# Potentials that a fully polarised state cannot see

**Conventions.** A one-body potential is a Hermitian $2\times2$ matrix in spin space with the dimension of energy. The Pauli matrices are $\boldsymbol\sigma$, and $\uparrow,\downarrow$ refer to the $z$ axis. The unit vector $\mathbf e(\mathbf r)$ is the direction of the electron spin at $\mathbf r$. The function $\lambda(\mathbf r)$ is real and bounded. The Hamiltonian $H$ has a lowest energy $E_0$ that is attained by a normalised ground state.

## Problem 1. A potential that acts on one local spin direction

An electron has the spinor wave function $\psi(\mathbf r)=u(\mathbf r)\chi_+(\mathbf r)$, where

$$\chi_+=\begin{pmatrix}\cos(\theta/2)\\ e^{i\beta}\sin(\theta/2)\end{pmatrix},\qquad
\chi_-=\begin{pmatrix}-e^{-i\beta}\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix},$$

and $\theta,\beta$ are the polar angles of $\mathbf e(\mathbf r)$. Show that $w=\lambda(1-\mathbf e\cdot\boldsymbol\sigma)$ gives $w\psi=0$ at every point.

**Solution.** The two spinors are orthonormal eigenvectors of $\mathbf e\cdot\boldsymbol\sigma$ with eigenvalues $+1$ and $-1$. Therefore

$$1=\chi_+\chi_+^\dagger+\chi_-\chi_-^\dagger,\qquad \mathbf e\cdot\boldsymbol\sigma=\chi_+\chi_+^\dagger-\chi_-\chi_-^\dagger .$$

Subtraction gives

$$w(\mathbf r)=2\lambda(\mathbf r)\,\chi_-(\mathbf r)\chi_-^\dagger(\mathbf r).$$

Since $\chi_-^\dagger\chi_+=0$, it follows that $w\psi=0$. Where $u=0$, the direction $\mathbf e$ may be chosen freely, because $\psi$ itself vanishes there.

## Problem 2. From eigenstate to ground state

Let $\psi$ be a ground state of the one-electron Hamiltonian $H$. Show that it is also a ground state of $H+w$, with the same energy, if $\lambda(\mathbf r)\ge0$ everywhere.

**Solution.** Problem 1 gives $(H+w)\psi=E_0\psi$. For any normalised trial state $\phi$,

$$\langle\phi|H+w|\phi\rangle=\langle\phi|H|\phi\rangle+2\int\lambda\,|\chi_-^\dagger\phi|^2\,d^3r\ \ge\ E_0 .$$

So no state lies below $\psi$. Equality requires $\langle\phi|H|\phi\rangle=E_0$. If the ground state of $H$ is non-degenerate, $\psi$ is therefore also the non-degenerate ground state of $H+w$.

The condition $\lambda\ge0$ entered through the inequality. The eigenvalue equation holds for either sign.

## Problem 3. Two dots with different spin directions

One electron occupies a model of two quantum dots with one orbital each. Energies are in units of the hopping energy. A spin field of assumed strength $b=$ 1 points along $z$ on dot 1 and along $x$ on dot 2. In the basis $(1\uparrow,1\downarrow,2\uparrow,2\downarrow)$,

$$H=\begin{pmatrix}-b&0&-1&0\\0&b&0&-1\\-1&0&0&-b\\0&-1&-b&0\end{pmatrix}.$$

Add $w$ with the assumed values $\lambda_1=$ 2 and $\lambda_2=$ 0.5 on the two dots. Compare the lowest levels.

**Solution.** Diagonalisation of $H$ gives a real ground-state vector $(p_1,q_1,p_2,q_2)$. On dot $j$ the spin lies in the $xz$ plane at the angle $\theta_j=2\arctan(q_j/p_j)$ from $z$. The angles are 22.5° and 67.5°, so the direction depends on position. The added matrix has one block per dot,

$$w_j=\lambda_j\begin{pmatrix}1-\cos\theta_j&-\sin\theta_j\\-\sin\theta_j&1+\cos\theta_j\end{pmatrix}.$$

| Hamiltonian | Lowest level | Second level |
|---|---|---|
| $H$ | −1.85 | −0.765 |
| $H+w$ | −1.85 | −0.258 |
| $H-w$ | −3.47 | −1.85 |

The first two rows share the lowest level, although $\lambda_1\ne\lambda_2$. In the third row $\lambda$ is negative, and a different state has dropped below the original one.

Scale factor $s$ in $H+sw$ runs from −1 to 1 in the plot of the two lowest levels, with $b=$ 1, $\lambda_1=$ 2 and $\lambda_2=$ 0.5 held fixed. For $s\ge0$ the lowest level stays constant while the second rises. On the negative side the two levels meet, and beyond that point the constant level is only the second lowest.

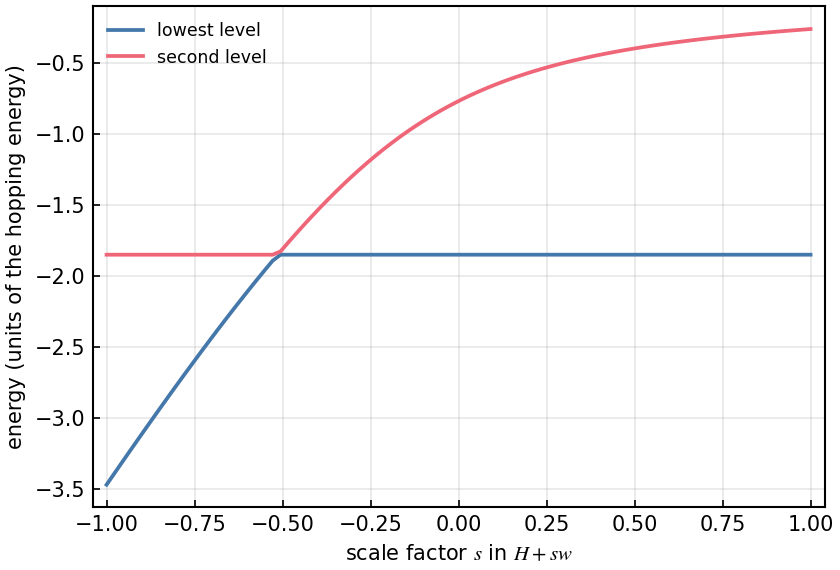

## Problem 4. Many interacting electrons

Let $\hat\psi(\mathbf r)$ be the two-component field operator, and define the local minority-spin operator $\hat\psi_-(\mathbf r)=\chi_-^\dagger(\mathbf r)\hat\psi(\mathbf r)$. An $N$-electron ground state $\Psi$ of an interacting Hamiltonian $H$ satisfies $\hat\psi_-(\mathbf r)\Psi=0$ for all $\mathbf r$. Extend the result of Problem 2 to $\Psi$.

**Solution.** Insert the projector form of $w$ into the second-quantised one-body operator:

$$W=\int\hat\psi^\dagger w\,\hat\psi\,d^3r=2\int\lambda(\mathbf r)\,\hat\psi_-^\dagger(\mathbf r)\hat\psi_-(\mathbf r)\,d^3r .$$

The operator on the right acts first on $\Psi$ and gives zero, so $W\Psi=0$ and $(H+W)\Psi=E_0\Psi$. For any normalised $N$-electron state $\Phi$,

$$\langle\Phi|W|\Phi\rangle=2\int\lambda(\mathbf r)\,n_-(\mathbf r)\,d^3r,\qquad n_-=\langle\Phi|\hat\psi_-^\dagger\hat\psi_-|\Phi\rangle\ge0 .$$

With $\lambda\ge0$ this gives $\langle\Phi|H+W|\Phi\rangle\ge E_0$. Thus $\Psi$ remains a ground state with energy $E_0$. The interaction is part of $H$ and needs no separate treatment.

## Problem 5. Saturated spin along one axis

(a) Write the result for $\mathbf e=\hat{\mathbf z}$ everywhere.

(b) An interacting electron gas of $N$ electrons in a finite periodic cell, with a neutralising background, conserves the number $M$ of down electrons. Its lowest energy for given $M$ is $E_M$. Find a uniform splitting $\Delta$, added to the down potential, that makes all ground states fully polarised.

**Solution.** (a) Here $w=\mathrm{diag}(0,2\lambda)$, so

$$v_\uparrow\to v_\uparrow,\qquad v_\downarrow(\mathbf r)\to v_\downarrow(\mathbf r)+2\lambda(\mathbf r).$$

A saturated ground state contains no down electron. It stays a ground state under every such increase of $v_\downarrow$.

(b) The splitting changes $E_M$ to $E_M+M\Delta$. The value for $M=0$ lies below all others if

$$\Delta>\max_{1\le M\le N}\frac{E_0-E_M}{M},$$

where $E_0$ now denotes $E_{M=0}$. This maximum over finitely many finite numbers is finite, so a suitable $\Delta$ exists. By part (a), any further increase $2\lambda(\mathbf r)\ge0$ of $v_\downarrow$ leaves these ground states and their energy unchanged.

## Problem 6. The fully polarised electron gas at $r_s=$ 100

Take a model doped semiconductor with one isotropic parabolic band, assumed effective mass $m^*=$ 0.3 $m_e$ and assumed relative permittivity $\varepsilon=$ 12. The gas is polarised by a splitting as in Problem 5, and its density $n$ is uniform. A sphere of radius $r_sa^*$ contains one electron on average, with $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(m^*e^2)$.

The Kohn-Sham system consists of non-interacting electrons with the same spin densities, $n_\uparrow=n$ and $n_\downarrow=0$. Take its $v_\uparrow$ as constant and as the zero of energy. Which $v_\downarrow$ are allowed?

**Solution.** *Uniform $v_\downarrow$.* The density is

$$n=\frac{3}{4\pi(r_sa^*)^3},$$

or 2.52 × 10¹³ cm$^{-3}$. With one spin state per wave vector, $n=k_F^3/(6\pi^2)$, and the highest filled up level in the large-cell limit is

$$\varepsilon_F=\frac{\hbar^2k_F^2}{2m^*}=\frac{\hbar^2}{2m^*(r_sa^*)^2}\left(\frac{9\pi}{2}\right)^{2/3},$$

or 0.0166 meV. For a uniform $v_\downarrow=\Delta_s$ the lowest down level is $\Delta_s$. If $\Delta_s>\varepsilon_F$, the $N$ lowest levels are all up levels in a sufficiently large cell. The assumed value $\Delta_s=$ 0.02 meV meets this condition. A closed shell of filled levels makes the determinant non-degenerate.

*Position-dependent $v_\downarrow$.* Now add

$$2\lambda(x)=A\,[1+\cos(2\pi x/\ell)]\ge0$$

with assumed amplitude $A=$ 0.02 meV and period $\ell=$ 1000 nm. The cell length is a multiple of $\ell$. Problem 4 applies with the interaction set to zero: the determinant, both spin densities and the energy stay the same.

The level order confirms this. In the plane waves $e^{2\pi imx/\ell}$ with $|m|\le10$, the down Hamiltonian has diagonal elements $\hbar^2(2\pi m/\ell)^2/(2m^*)+\Delta_s+A$ and elements $A/2$ between neighbouring $m$. Its lowest level is 0.0268 meV, above $\varepsilon_F$.

*Opposite sign.* Replacing $A$ by $-A$ puts the lowest down level at −0.0132 meV, below $\varepsilon_F$. Moving an electron from the highest up level to this level lowers the energy, so the polarised determinant is no longer the ground state.

**Result.** For the polarised gas, the spin densities do not determine $v_\downarrow(\mathbf r)$. Starting from any uniform $\Delta_s>\varepsilon_F$, every potential

$$v_\downarrow(\mathbf r)=\Delta_s+2\lambda(\mathbf r),\qquad \lambda(\mathbf r)\ge0,$$

gives the same Kohn-Sham ground state and energy. The freedom is a function of position, not merely a constant.